Dear colleague,

The pressure of a one-dimensional Bose gas with contact repulsion follows, at any coupling and temperature, from one integral equation, that of Yang and Yang. I derive it here and carry it through to the first strong-coupling correction for your caesium tubes.

Take $N$ identical spinless bosons of mass $m$ on a ring of length $L$, with no external potential and no transverse motion:
\begin{equation}\label{eq:H}
H=-\frac{\hbar^2}{2m}\sum_j\partial_j^2+\frac{\hbar^2c}{m}\sum_{j<l}\delta(x_j-x_l),\qquad c>0,
\end{equation}
where $\partial_j=\partial/\partial x_j$. The coupling $c$ is an inverse length, the density is $n=N/L$, and $\gamma=c/n$. The gas is in equilibrium at temperature $T>0$ and chemical potential $\mu$, and I let $N,L\to\infty$ at fixed $n$. I write $\beta=1/k_BT$ and $E_k=\hbar^2k^2/2m$. Integrals run over the real line, and the pressure $P$ has the dimension of a force.

We first need the eigenstates. By Bose symmetry it suffices to know the wave function for $x_1<\dots<x_N$, where the particles are free. Integrating the Schr\"odinger equation across a contact in the relative coordinate, whose reduced mass is $m/2$, gives the boundary condition
\begin{equation}\label{eq:contact}
(\partial_{j+1}-\partial_j)\psi=c\,\psi\qquad\text{at }x_{j+1}=x_j .
\end{equation}
Following Bethe, take for $\psi$ a superposition of the plane waves $\exp(i\sum_jk_jx_j)$ with the $N$ wave numbers in all possible orders. Its energy is $\sum_jE_{k_j}$. Let $a$ be the amplitude of a term with $k$ in place $j$ and $q$ in place $j+1$, and $a'$ that of the term with these two exchanged. Condition \eqref{eq:contact} holds if $i(q-k)(a-a')=c(a+a')$, that is,
\begin{equation}
\frac{a'}{a}=\frac{k-q-ic}{k-q+ic}.
\end{equation}
This ratio is fixed by the exchanged pair and is inverted when the pair is exchanged back, so all sequences of exchanges leading to a given order yield the same amplitude. For $k=q$ the ratio is $-1$ and $\psi$ vanishes, so the wave numbers must be distinct.

Periodicity requires $\psi(0,x_2,\dots,x_N)=\psi(x_2,\dots,x_N,L)$. It equates an amplitude with $k_j$ in first place to $e^{ik_jL}$ times the amplitude with $k_j$ moved to last place. That move takes $N-1$ exchanges, so
\begin{equation}
e^{ik_jL}=\prod_{l\ne j}\frac{k_j-k_l+ic}{k_j-k_l-ic}.
\end{equation}
Each factor equals $-e^{-i\theta(k_j-k_l)}$, with $\theta(u)=2\arctan(u/c)$. Taking logarithms gives
\begin{equation}\label{eq:bethe}
Z(k_j)=2\pi I_j,\qquad Z(k)=kL+\sum_l\theta(k-k_l),
\end{equation}
where the $I_j$ are integers for odd $N$ and half-odd integers for even $N$. These equations make stationary the function
\begin{equation}
\frac L2\sum_jk_j^2+\sum_{j<l}\int_0^{k_j-k_l}\theta(u)\,du-2\pi\sum_jI_jk_j .
\end{equation}
Because $\theta$ is increasing, this function is strictly convex, and it grows without bound at large $|k_j|$. Each set of $I_j$ therefore gives a unique real solution. Since $Z$ is increasing too, distinct $I_j$ give distinct $k_j$. By the completeness theorem of Dorlas, valid for $c>0$, the states so obtained form a basis. Counting states thus means counting sets of distinct $I_j$.

Now pass to the large system. Call a point at which $Z(k)/2\pi$ takes an allowed value a particle if that value is among the $I_j$, and a hole otherwise. I assume that the macroscopic states are described by smooth densities, with $L\rho(k)\,dk$ particles and $L\rho_h(k)\,dk$ holes in an interval $dk$. Their total number there is $Z'(k)\,dk/2\pi$. Differentiating $Z$ in \eqref{eq:bethe} and replacing the sum by an integral, we find
\begin{equation}\label{eq:constraint}
\rho_t\equiv\rho+\rho_h=\frac1{2\pi}+K*\rho,\qquad
K(u)=\frac1{2\pi}\,\frac{2c}{c^2+u^2},
\end{equation}
where $(K*\rho)(k)=\int K(k-q)\rho(q)\,dq$. The kernel is even and positive and has unit area. Through \eqref{eq:constraint} the particle density determines the hole density.

The particles of an interval can be placed on its $L\rho_t\,dk$ points in a binomial number of ways, all with the same energy to leading order in $L$. Stirling's formula then gives the entropy per length as $k_B\int\sigma\,dk$, with
\begin{equation}
\sigma=\rho_t\ln\rho_t-\rho\ln\rho-\rho_h\ln\rho_h .
\end{equation}
The energy per length is $\int E_k\rho\,dk$, and $n=\int\rho\,dk$. Minimising the free energy $F$ at fixed $N$, with multiplier $\mu$, means minimising
\begin{equation}\label{eq:omega}
\omega=\frac FL-\mu n=\int\left[(E_k-\mu)\rho-k_BT\sigma\right]dk .
\end{equation}
A macroscopic state has weight $e^{-\beta L\omega}$ in the grand partition function. As $L\to\infty$ the minimum of $\omega$ therefore becomes the grand potential per length, which is $-P$.

To carry out the variation, define an energy $\varepsilon(k)$ and a function $\ell(k)$ by
\begin{equation}\label{eq:eps}
\frac{\rho_h}{\rho}=e^{\beta\varepsilon},\qquad
\ell=\ln\left(1+e^{-\beta\varepsilon}\right)=\ln\frac{\rho_t}{\rho_h}.
\end{equation}
With $\rho_h=\rho_t-\rho$, differentiation of $\sigma$ gives $\delta\sigma=\beta\varepsilon\,\delta\rho+\ell\,\delta\rho_t$. The constraint \eqref{eq:constraint} sets $\delta\rho_t=K*\delta\rho$, and because $K$ is even, $\int\ell\,(K*\delta\rho)\,dk=\int(K*\ell)\,\delta\rho\,dk$. Hence
\begin{equation}
\delta\omega=\int\left[E_k-\mu-\varepsilon-k_BT\,K*\ell\right]\delta\rho\,dk .
\end{equation}
This vanishes for arbitrary $\delta\rho$ when the bracket does, which is the Yang--Yang equation:
\begin{equation}\label{eq:YY}
\varepsilon(k)=\frac{\hbar^2k^2}{2m}-\mu-k_BT\int\frac{dq}{2\pi}\,\frac{2c}{c^2+(k-q)^2}\ln\left(1+e^{-\varepsilon(q)/k_BT}\right).
\end{equation}
By the existence theorem of Yang and Yang, for $c>0$, $T>0$ and real $\mu$ it has a solution for which \eqref{eq:constraint} and \eqref{eq:eps} give positive densities.

One further step shows that this stationary point is the minimum and gives its value. Hold $\varepsilon$ and $\ell$ at the solution of \eqref{eq:YY}, and take any trial densities obeying \eqref{eq:constraint}. At fixed $\rho_t$ the function $\sigma$ is concave in $\rho$, its second derivative being $-1/\rho-1/\rho_h$. So $\sigma-\beta\varepsilon\rho$ is largest at $\rho=\rho_t/(e^{\beta\varepsilon}+1)$, where it equals $\ell\rho_t$. Inserting $\sigma\le\beta\varepsilon\rho+\ell\rho_t$ in \eqref{eq:omega} and using \eqref{eq:constraint} for $\rho_t$, we get
\begin{equation}
\omega\ge\int\left[E_k-\mu-\varepsilon-k_BT\,K*\ell\right]\rho\,dk-k_BT\int\frac{dk}{2\pi}\,\ell .
\end{equation}
The bracket is zero by \eqref{eq:YY}, and equality holds for the densities that satisfy \eqref{eq:eps}. The pressure is therefore
\begin{equation}\label{eq:P}
P=k_BT\int\frac{dk}{2\pi}\,\ln\left(1+e^{-\varepsilon(k)/k_BT}\right).
\end{equation}

You can recover both ideal gases from this pair of equations. For $c\to0$ at fixed $\mu<0$, the kernel narrows to a delta function and \eqref{eq:YY} becomes $\varepsilon=E_k-\mu-k_BT\ell$. With $z_k=e^{-\beta(E_k-\mu)}<1$ this reads $e^{-\beta\varepsilon}=z_k(1+e^{-\beta\varepsilon})$, so that $1+e^{-\beta\varepsilon}=1/(1-z_k)$. Then
\begin{equation}
P\to-k_BT\int\frac{dk}{2\pi}\,\ln\left(1-e^{-\beta(E_k-\mu)}\right),
\end{equation}
the pressure of the ideal Bose gas.

For large $c$, split the kernel as
\begin{equation}\label{eq:split}
K(u)=\frac1{\pi c}-\frac{u^2}{\pi c\,(c^2+u^2)} .
\end{equation}
By \eqref{eq:P}, the constant part contributes $-2P/c$ to the right side of \eqref{eq:YY}. Thus
\begin{equation}
\varepsilon=E_k-\mu^*+r(k),\qquad\mu^*=\mu+\frac{2P}{c},\qquad
0\le r(k)\le\frac{k_BT}{\pi c^3}\int(k-q)^2\ell(q)\,dq .
\end{equation}
At fixed $\mu$ and $T$ the pressure cannot grow with $c$, because the interaction in \eqref{eq:H} is a non-negative operator. So $\mu^*$ stays bounded as $c\to\infty$, the function $\ell\le e^{-\beta(E_k-\mu^*)}$ has bounded moments, and $r$ changes the pressure at order $c^{-3}$:
\begin{equation}\label{eq:shift}
P=P_F(\mu^*,T)+O(c^{-3}),\qquad
P_F(\mu,T)=k_BT\int\frac{dk}{2\pi}\,\ln\left(1+e^{-\beta(E_k-\mu)}\right).
\end{equation}
For infinite $c$ we have $\mu^*=\mu$ and $P=P_F$, the pressure of the ideal spinless Fermi gas.

To give you the correction at fixed density, I insert \eqref{eq:split} in \eqref{eq:constraint}, which yields $\rho_t=(1+2/\gamma)/2\pi+O(c^{-3})$. Integrating $\rho=\rho_t/(e^{\beta\varepsilon}+1)$ then gives
\begin{equation}
n=\left(1+\frac2\gamma\right)n_F(\mu^*,T)+O(c^{-3}),
\end{equation}
where $n_F=\partial P_F/\partial\mu$ is the Fermi-gas density. Let $P_0(n,T)$ be the Fermi-gas pressure as a function of density. Eliminating $\mu^*$ between this relation and \eqref{eq:shift}, we obtain
\begin{equation}\label{eq:scaled}
P(n,T)=P_0\!\left(\frac{n}{1+2/\gamma},\,T\right)+O(\gamma^{-3}),
\end{equation}
and to first order
\begin{equation}\label{eq:first}
P=P_0(n,T)\left[1-\frac A\gamma+O(\gamma^{-2})\right],\qquad
A=2\left(\frac{\partial\ln P_0}{\partial\ln n}\right)_T .
\end{equation}
Both expansions are taken at fixed $n$ and $T$. They rest on $c$ being large compared with the occupied wave numbers, that is, compared with both the Fermi wave number $\pi n$ and the thermal wave number $k_T=\sqrt{2mk_BT}/\hbar$.

To evaluate $A$, put $\xi=k/k_T$, and let $\eta$ be the chemical potential of the Fermi gas of density $n$ in units of $k_BT$. Then
\begin{equation}\label{eq:J}
J(\eta)=\int\frac{d\xi}{2\pi}\ln\left(1+e^{\eta-\xi^2}\right),\qquad
P_0=k_BT\,k_TJ,\qquad n=k_TJ',\qquad A=\frac{2J'^2}{JJ''}.
\end{equation}
With $f=1/(e^{\xi^2-\eta}+1)$, the derivatives are $J'=\int f\,d\xi/2\pi$ and $J''=\int f(1-f)\,d\xi/2\pi$. Both are positive, so $A>0$ and the correction lowers the pressure. As $T\to0$, $P_0\to\pi^2\hbar^2n^3/3m$ and $A\to6$. In the nondegenerate limit, $P_0\to nk_BT$ and $A\to2$.

Finally, model one of your $^{133}$Cs tubes by \eqref{eq:H}, with $m=132.905$~amu, $n=1~\mu\mathrm{m}^{-1}$ and $T=10$~nK. I take an assumed coupling $c=50~\mu\mathrm{m}^{-1}$, so the results belong to this model. Here $\gamma=50$ and $k_T=2.34~\mu\mathrm{m}^{-1}$, and the two expansion parameters are $\pi n/c=0.063$ and $k_T/c=0.047$. Solving $J'(\eta)=n/k_T$ gives $\eta=2.12$, with $J=0.847$, $J'=0.427$ and $J''=0.116$. Equation \eqref{eq:J} then gives $A=3.71$ and $P_0/k_B=19.8$~nK/$\mu$m. The first-order correction in \eqref{eq:first} lowers the pressure by 7.4\,\%, to
\begin{equation}
P/P_0=0.926,\qquad P/k_B=18.4~\mathrm{nK}/\mu\mathrm{m}.
\end{equation}
Equation \eqref{eq:scaled}, which also contains the term in $\gamma^{-2}$, gives $P/P_0=0.931$ for the same tube.

The figure compares the first-order pressure \eqref{eq:first} with the rescaled Fermi-gas form \eqref{eq:scaled} as the coupling $c$ varies, at fixed $n=1~\mu\mathrm{m}^{-1}$ and $T=10$~nK. Both rise towards $P_0$ as $c$ grows, with the first-order result the lower of the two, by $0.005\,P_0$ at the coupling assumed for your tube. At weaker coupling the curves separate as the terms beyond first order gain weight, and there \eqref{eq:scaled} too becomes less reliable, since its error is of order $\gamma^{-3}$.

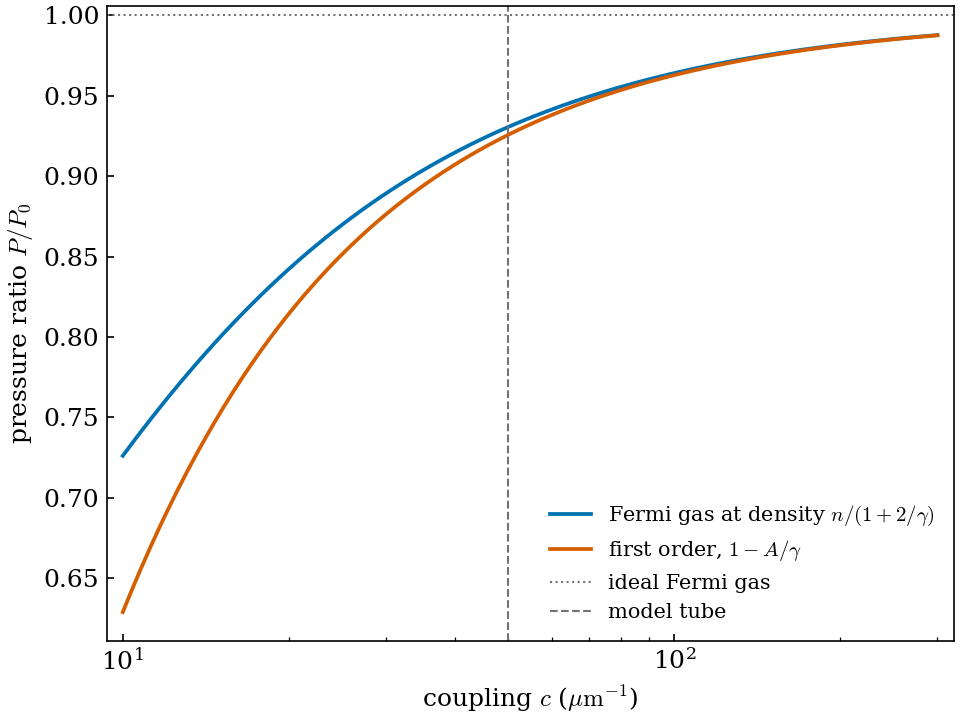

